\section*{Does the $\nu_3$ stretch of permanganate get an A-term fundamental, as $\nu_1$ does?}

\textbf{Question.} I am modelling resonance Raman scattering by MnO$_4^-$ in its ${}^1T_2$ charge-transfer band. I take a regular tetrahedron with a ${}^1A_1$ ground state, keep the four Mn--O stretches, and give the excited state one harmonic surface with the ground-state frequencies. My parameters are assumed round values of a model, not measurements: $\omega_1=800$ cm$^{-1}$ for the $a_1$ stretch $\nu_1$, $\omega_3=900$ cm$^{-1}$ for the $t_2$ stretch $\nu_3$, a Huang--Rhys factor $S_1=1.5$ for $\nu_1$, a vertical transition energy $E_V=19000$ cm$^{-1}$ and a homogeneous half-width $\Gamma=400$ cm$^{-1}$.

I picture the electron leaving one oxygen atom, so that one bond gets longer. That distortion has components along $\nu_3$ as well as along $\nu_1$. If I treat the band as a single nondegenerate state and put all the components into the Albrecht A term, how strong is the $\nu_3$ fundamental compared with $\nu_1$?

\bigskip

\textbf{Answer.} With a single excited surface the A-term fundamental of $\nu_3$ is zero at every laser energy. The one-bond argument gives a nonzero value, and it is wrong, because at the symmetric geometry a nondegenerate state has no slope along a mode that is not totally symmetric, so its harmonic surface cannot be displaced along that mode.

\subsection*{Conventions}

I set $\hbar=1$, so that a vibrational frequency is an energy, and quote energies as wavenumbers. The ion starts in its lowest vibrational level. Keep the resonant term of the Kramers--Heisenberg--Dirac formula, take the transition dipoles $\mathbf M^e$ to be real and independent of the nuclear coordinates (the Condon limit), and give every excited level the same half-width. This defines the A term,
\begin{equation}
\alpha_{ij}(0\to n)=\sum_e M^e_iM^e_j\sum_v
\frac{\langle n|\tilde v\rangle\langle\tilde v|0\rangle}{E_v-E_L-i\Gamma}.
\label{eq:A}
\end{equation}
Here $E_L$ is the laser photon energy, the subscripts $i,j$ are Cartesian, and $e$ runs over the resonant electronic states. The level $|n\rangle$ belongs to the ground surface; $|\tilde v\rangle$ belongs to the excited surface and lies at $E_v$ above the initial level. The total dipole strength of the band is written $\sum_e|\mathbf M^e|^2=3M^2$.

Put bonds 1 to 4 along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. In the model the Mn atom is held fixed, so each stretch carries the oxygen mass $\mu=16$ amu. In terms of the bond extensions $r_1,\dots,r_4$ the normal coordinates are
\begin{equation}
\begin{aligned}
Q_1&=\tfrac12(r_1+r_2+r_3+r_4), & Q_x&=\tfrac12(r_1+r_2-r_3-r_4),\\
Q_y&=\tfrac12(r_1-r_2+r_3-r_4), & Q_z&=\tfrac12(r_1-r_2-r_3+r_4).
\end{aligned}
\label{eq:Q}
\end{equation}
$Q_1$ is $\nu_1$, and $Q_x,Q_y,Q_z$ are the three components of $\nu_3$, each of frequency $\omega_3$. If the excited minimum lies at $Q_k=d_k$, define
\begin{equation}
\lambda_k=d_k\sqrt{\frac{\mu\omega_k}{2}},\qquad S_k=\lambda_k^2,\qquad
E_{00}=E_V-\sum_kS_k\omega_k .
\label{eq:S}
\end{equation}
The wrong and the mended calculation both keep $E_V$, $S_1$ and $M$ fixed.

A Raman tensor has three rotational invariants: $G^0=|\mathrm{Tr}\,\alpha|^2/3$, and the sums $G^s$ and $G^a$ of the squared moduli of the elements of its traceless symmetric part and of its antisymmetric part. For $\nu_3$ each is summed over the three components. I compare lines by their tensor strength $W$, which omits the photon-frequency factors of the cross section. For randomly oriented ions and linearly polarised light, $W$ and the depolarisation ratio $\rho$ are
\begin{equation}
W=\sum_{ij}|\alpha_{ij}|^2=G^0+G^s+G^a,\qquad
\rho=\frac{3G^s+5G^a}{10G^0+4G^s}.
\label{eq:rho}
\end{equation}

\subsection*{The attempt (wrong)}

\emph{Step 1.} Replace the band by one nondegenerate state whose transition dipole points along bond 1 and carries the whole dipole strength, $\mathbf M=M(1,1,1)$.

\emph{Step 2.} Let bond 1 lengthen by $\delta$ in that state while the other three keep their lengths. Equation \eqref{eq:Q} gives
\begin{equation}
d_1=d_x=d_y=d_z=\frac{\delta}{2}\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}

\emph{Step 3.} By \eqref{eq:S}, $S_1=\mu\omega_1\delta^2/8$, so the assumed $S_1$ requires $\delta=17.8$ pm. Each component of $\nu_3$ gets $S_x=\mu\omega_3\delta^2/8$, and together they have
\begin{equation}
S_3=3S_x=3S_1\frac{\omega_3}{\omega_1}=5.06\qquad\text{(wrong)}.
\label{eq:S3}
\end{equation}

\emph{Step 4.} Insert these displacements into the A term for displaced oscillators, which is derived below. With the Poisson weights $P_v(S)=e^{-S}S^v/v!$, the fundamental of coordinate $k$ has the amplitude
\begin{equation}
\begin{aligned}
f_k&=\lambda_k\omega_k\sum_{v,u}\frac{P_v(S_1)\,P_u(S_3)}{D_{vu}\,(D_{vu}+\omega_k)},\\
D_{vu}&=E_{00}+v\omega_1+u\omega_3-E_L-i\Gamma .
\end{aligned}
\label{eq:multi}
\end{equation}
With the dipole of step 1, all nine elements of the tensor equal $M^2f_k$. Hence $W_1=9M^4|f_1|^2$ and $W_3=27M^4|f_x|^2$, and at $E_L=E_V$
\begin{equation}
\frac{W_3}{W_1}=\frac{3|f_x|^2}{|f_1|^2}=2.85\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The attempt thus makes $\nu_3$ the stronger of the two fundamentals. Detuning does not remove the line: as $|E_V-E_L|\to\infty$, \eqref{eq:multi} tends to $\lambda_k\omega_k/(E_V-E_L)^2$, and the ratio tends to $3(\omega_3/\omega_1)^3=4.27$.

\subsection*{The symptom}

Compute the polarisation of the predicted line. A tensor with nine equal elements has $G^s=2G^0$ and $G^a=0$, so \eqref{eq:rho} gives $\rho=1/3$ for $\nu_3$ and for $\nu_1$ alike. In particular, the attempt gives the $Q_x$ fundamental a nonzero trace,
\begin{equation}
\mathrm{Tr}\,\alpha(0\to1_x)=3M^2f_x\qquad\text{(wrong)}.
\label{eq:trace}
\end{equation}

Now apply the twofold rotation about $z$. It exchanges bond 1 with bond 4 and bond 2 with bond 3, so by \eqref{eq:Q}
\begin{equation}
(Q_1,Q_x,Q_y,Q_z)\;\to\;(Q_1,-Q_x,-Q_y,Q_z).
\label{eq:C2}
\end{equation}
The initial level is even under this rotation, and the level $|1_x\rangle$ with one quantum in $Q_x$ is odd. The trace of the Raman tensor is a matrix element of $\sum_i\hat M_i(\hat H-E_L-i\Gamma)^{-1}\hat M_i$, where $\hat{\mathbf M}$ is the dipole operator and $\hat H$ the Hamiltonian of the ion. This operator is unchanged by the rotation, because $\hat H$ is unchanged and the two dipoles form a scalar product. Its matrix element between an even and an odd level equals its own negative, so
\begin{equation}
\mathrm{Tr}\,\alpha(0\to1_x)=0 .
\label{eq:notrace}
\end{equation}
The same rotation disposes of $Q_y$, and the twofold rotation about $x$ disposes of $Q_z$. With $G^0=0$, \eqref{eq:rho} requires $\rho\ge3/4$ for any $\nu_3$ fundamental that has intensity at all. The predicted $1/3$ violates this bound, which was obtained without the Condon limit and without any premise about the degeneracy of the excited state.

The prediction for $\nu_1$ fails a similar test. Its initial and final levels are both totally symmetric, so its tensor must be invariant under the rotations of the tetrahedron. The twofold rotations remove the off-diagonal elements, and the threefold rotations make the diagonal elements equal. Therefore $\nu_1$ has $\rho=0$, where the attempt gave $1/3$.

\subsection*{The faulty line}

Choosing another direction for the dipole cannot repair \eqref{eq:trace}, since the trace contains the dipole through $|\mathbf M|^2$ alone. The amplitude $f_x$ itself has to vanish. It is proportional to $d_x$, so the faulty line is \eqref{eq:bad}, which gives the harmonic surface of a nondegenerate state a displacement along $\nu_3$.

To see why no such displacement exists, let $R$ be a symmetry operation of the ground-state geometry. The electronic Hamiltonians at the geometries $Q$ and $RQ$ are related by a unitary transformation and have the same eigenvalues. A state that is nondegenerate at $Q=0$ continues into one isolated surface $E_e(Q)$ near that point, so
\begin{equation}
E_e(RQ)=E_e(Q).
\label{eq:inv}
\end{equation}
The gradient of $E_e$ at $Q=0$ is then a vector that every $R$ leaves unchanged, which means that it lies in the totally symmetric coordinates. For the harmonic surface of the question the gradient is $-\mu\omega_k^2d_k$, and \eqref{eq:C2} with \eqref{eq:inv} gives
\begin{equation}
-\mu\omega_3^2d_x=\left.\frac{\partial E_e}{\partial Q_x}\right|_0
=-\left.\frac{\partial E_e}{\partial Q_x}\right|_0=0 .
\label{eq:grad}
\end{equation}
Likewise $d_y=d_z=0$, so $S_3=0$.

In geometrical terms, a surface obeying \eqref{eq:inv} with a minimum at ``bond 1 long'' would have equally deep minima at ``bond 2 long'', ``bond 3 long'' and ``bond 4 long''. A harmonic surface with positive frequencies has one minimum, so that minimum must be tetrahedral. The same $d_1=\delta/2$, and hence the same $S_1$, is obtained by lengthening all four bonds by $\delta/4=4.44$ pm.

The vanishing of the fundamental does not depend on the harmonic form. On any surface obeying \eqref{eq:inv}, the vibrational levels can be chosen even or odd under the rotation \eqref{eq:C2}. For an odd level $\langle\tilde v|0\rangle=0$, and for an even level $\langle1_x|\tilde v\rangle=0$. Every numerator in \eqref{eq:A} therefore vanishes separately, even if the frequency changes on excitation or the surface is a symmetric double well along $Q_x$. The level with two quanta in $Q_x$ is even, so this argument does not forbid the overtone.

\subsection*{The mended derivation}

\emph{One displaced mode.} Take a mode of frequency $\omega$ on both surfaces, with dimensionless coordinate $q=\sqrt{\mu\omega}\,Q=(a+a^\dagger)/\sqrt2$, and fix the phase of the final level by $|1\rangle=a^\dagger|0\rangle$. Measured from the initial level, the two vibrational Hamiltonians are
\begin{equation}
H_g=\omega\,a^\dagger a,\qquad
H_e=E_{00}+\omega\,b^\dagger b,\qquad b=a-\lambda .
\label{eq:H}
\end{equation}
Expanding the product gives $H_e=H_g+E_V-\sqrt2\,\lambda\omega q$, with $E_V=E_{00}+S\omega$ and $S=\lambda^2$, in agreement with \eqref{eq:S}.

Since $a|0\rangle=0$, we have $b|0\rangle=-\lambda|0\rangle$. Projecting this on the excited level with $v-1$ quanta gives a recursion, and normalisation fixes its solution:
\begin{equation}
\sqrt v\,\langle\tilde v|0\rangle=-\lambda\langle\widetilde{v-1}|0\rangle,\qquad
\langle\tilde v|0\rangle=e^{-S/2}\frac{(-\lambda)^v}{\sqrt{v!}} .
\label{eq:FC0}
\end{equation}
The square of this overlap is $P_v=P_v(S)$. For the final level use $a^\dagger=b^\dagger+\lambda$:
\begin{equation}
\langle\tilde v|1\rangle=\sqrt v\,\langle\widetilde{v-1}|0\rangle+\lambda\langle\tilde v|0\rangle .
\label{eq:FC1}
\end{equation}
All these overlaps are real. Multiply \eqref{eq:FC1} by $\langle\tilde v|0\rangle$ and apply the recursion to the first term:
\begin{equation}
\langle1|\tilde v\rangle\langle\tilde v|0\rangle=\lambda\,(P_v-P_{v-1}),\qquad P_{-1}=0 .
\label{eq:prod}
\end{equation}
Insert this in \eqref{eq:A} and shift the index by one in the sum containing $P_{v-1}$. For one electronic state with dipole $M$ along an axis, the tensor element along that axis is $\alpha_{01}=M^2f$, where
\begin{equation}
\boxed{\;f=\lambda\sum_{v=0}^\infty P_v\left[\frac1{D_v}-\frac1{D_{v+1}}\right]
=\lambda\omega\sum_{v=0}^\infty\frac{P_v}{D_vD_{v+1}}\;}
\label{eq:main}
\end{equation}
and $D_v=E_{00}+v\omega-E_L-i\Gamma$. Here $\lambda=+\sqrt S$ if the excited minimum lies at positive $Q$. Reversing the direction of $Q$ reverses the sign of $f$ and leaves $|f|^2$ unchanged.

Equation \eqref{eq:main} shows two separate requirements for an A-term fundamental. First, the mode must be displaced, since $f=0$ for $S=0$. Second, the denominators must distinguish the vibrational levels. If they are replaced by a common value, each bracket vanishes, which is the closure relation $\sum_v\langle1|\tilde v\rangle\langle\tilde v|0\rangle=\langle1|0\rangle=0$. For the same reason the term of first order in the inverse detuning cancels, and $f\to\lambda\omega/(E_V-E_L)^2$ at large detuning.

\emph{Several modes.} For independent modes the overlaps factorise. A mode that begins and ends in its lowest level contributes its Poisson weight and adds its vibrational energy to the denominator. Three modes of equal frequency combine into one Poisson distribution whose parameter is the sum of their $S_k$. These rules turn \eqref{eq:main} into \eqref{eq:multi}, so step 4 was sound and its input was at fault. With $S_3=0$ the sum over $u$ reduces to its term $u=0$, the amplitude $f_x$ vanishes, and $f_1$ reduces to \eqref{eq:main}.

\emph{The three components of ${}^1T_2$.} The dipole operator transforms as $T_2$, so a state reached from ${}^1A_1$ by a dipole transition in a tetrahedron is triply degenerate, and step 1 must be mended too. Choose real components $|X\rangle,|Y\rangle,|Z\rangle$ with transition dipoles of size $M$ along $x,y,z$. The premise of the question is now that all three share one surface. That common surface obeys \eqref{eq:inv}, because the three equal eigenvalues at $Q$ are also the eigenvalues at $RQ$, and so \eqref{eq:grad} applies to it. Since $\sum_eM^e_iM^e_j=M^2\delta_{ij}$,
\begin{equation}
\alpha_{ij}(\nu_1)=M^2f\,\delta_{ij},\qquad \alpha_{ij}(\nu_3)=0,
\label{eq:right}
\end{equation}
with $f$ evaluated for $\omega=\omega_1$ and $S=S_1$. Thus $W_1=3M^4|f|^2$ with $\rho=0$, and $W_3=0$. Both symmetry tests are now passed.

\subsection*{What the degeneracy can add}

If the premise of a common surface is dropped, the term of the excited Hamiltonian linear in $\nu_3$ is a real symmetric matrix in the space of $X,Y,Z$. Its diagonal elements vanish, because the products $XX$, $YY$ and $ZZ$ are even under all three twofold rotations, whereas each component of $\nu_3$ is odd under two of them. The product with the same signs as $q_x$ is $YZ$, and the threefold rotations make the three coefficients equal. The result is the linear Jahn--Teller coupling
\begin{equation}
V=\kappa\,(q_xT_x+q_yT_y+q_zT_z),\qquad
T_x=|Y\rangle\langle Z|+|Z\rangle\langle Y|,
\label{eq:JT}
\end{equation}
with $T_y$ and $T_z$ obtained by cyclic permutation. The eigenvalues of $T_x$ are $0$ and $\pm1$. A distortion along $Q_x$ therefore splits the state without shifting its mean energy, and a common surface means $\kappa=0$.

For $\kappa\ne0$ the Condon tensor is $M^2$ times a matrix element of $(H_e+V-E_L-i\Gamma)^{-1}$, where $H_e$ is the Hamiltonian of the common surface. Write $\mathcal G$ for this resolvent at $V=0$. The first-order correction is $-\mathcal GV\mathcal G$, and $\langle1_x|q_x|0\rangle=1/\sqrt2$, so to first order in $\kappa$
\begin{equation}
\alpha_{ij}(0\to1_x)=-\frac{\kappa M^2}{\sqrt2}\,(T_x)_{ij}\,g,\qquad
g=\sum_v\frac{P_v(S_1)}{D_v\,(D_v+\omega_3)} .
\label{eq:JTamp}
\end{equation}
This tensor is symmetric and traceless, so it satisfies \eqref{eq:notrace} and has $\rho=3/4$. Summing over the three components gives $W_3/W_1=\kappa^2|g|^2/|f|^2$ at lowest order. For an assumed $\kappa=100$ cm$^{-1}$ and $E_L=E_V$, this expression equals 0.00789.

Such a fundamental is carried by a matrix element between two different components, which a nondegenerate state does not have. Symmetry leaves $\kappa$ free and does not tie it to $\lambda_1$, so it cannot be inferred from $S_1$. The zero in \eqref{eq:right} is accordingly a result for the single-surface model of the ion.

\subsection*{The size of the error}

Return to the model of the question, with $\kappa=0$. The table gives the strengths in units of $M^4/\omega_1^2$ at three laser energies. The mended values come from \eqref{eq:main} and \eqref{eq:right}, and the wrong ones from \eqref{eq:S3} and \eqref{eq:multi}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$E_L$ (cm$^{-1}$) & $W_1$ mended & $W_1$ wrong & $W_3$ mended & $W_3$ wrong & $W_3/W_1$ wrong\\
\hline
18000 & 0.894 & 0.204 & 0 & 0.586 & 2.87\\
19000 & 0.905 & 0.203 & 0 & 0.580 & 2.85\\
20000 & 0.517 & 0.171 & 0 & 0.527 & 3.08\\
\hline
\end{tabular}
\end{center}

For $\nu_3$ the whole predicted intensity is error. At all three energies the attempt ranks $\nu_3$ above $\nu_1$, and at $E_L=E_V$ it assigns 74\% of the combined strength of the two fundamentals to a line that the model does not produce.

The slip also spoils $\nu_1$, because the false displacement adds a progression in $\nu_3$ to the intermediate levels. A Poisson distribution has variance $S$, so the Franck--Condon distribution of the absorption band has the variance $\sum_kS_k\omega_k^2$. Its standard deviation is 980 cm$^{-1}$ in the mended model and 2250 cm$^{-1}$ in the attempt, larger by the factor $\sqrt{1+3(\omega_3/\omega_1)^3}=2.30$. At fixed $E_V$ the origin $E_{00}$ drops from 17800 cm$^{-1}$ to 13244 cm$^{-1}$.

At $E_L=E_V$ the false progression multiplies the squared $\nu_1$ amplitude by $|f_1|^2/|f|^2=0.0749$, while placing the whole dipole strength on one axis multiplies $W_1$ by 3. Together they make the $\nu_1$ fundamental too weak by a factor of 4.45, and they give it $\rho=1/3$ in place of $\rho=0$.

The tensor strength $W$ of each fundamental is plotted against the laser energy for both calculations, with $S_1=1.5$, $E_V=19000$ cm$^{-1}$ and $\Gamma=400$ cm$^{-1}$ held fixed and $\kappa=0$. In the mended model $\nu_1$ is resonantly enhanced around $E_V$, while $\nu_3$ is zero at every laser energy. The attempt lowers and broadens the $\nu_1$ profile and places a false $\nu_3$ profile above it.

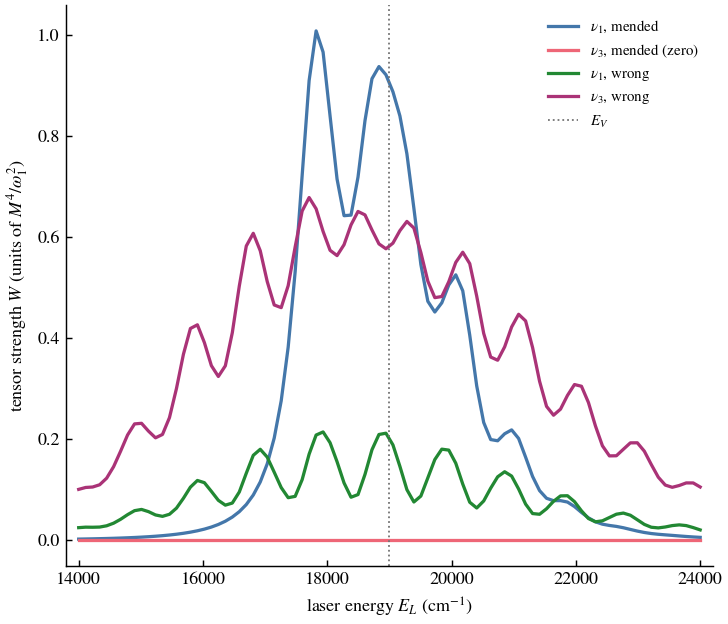

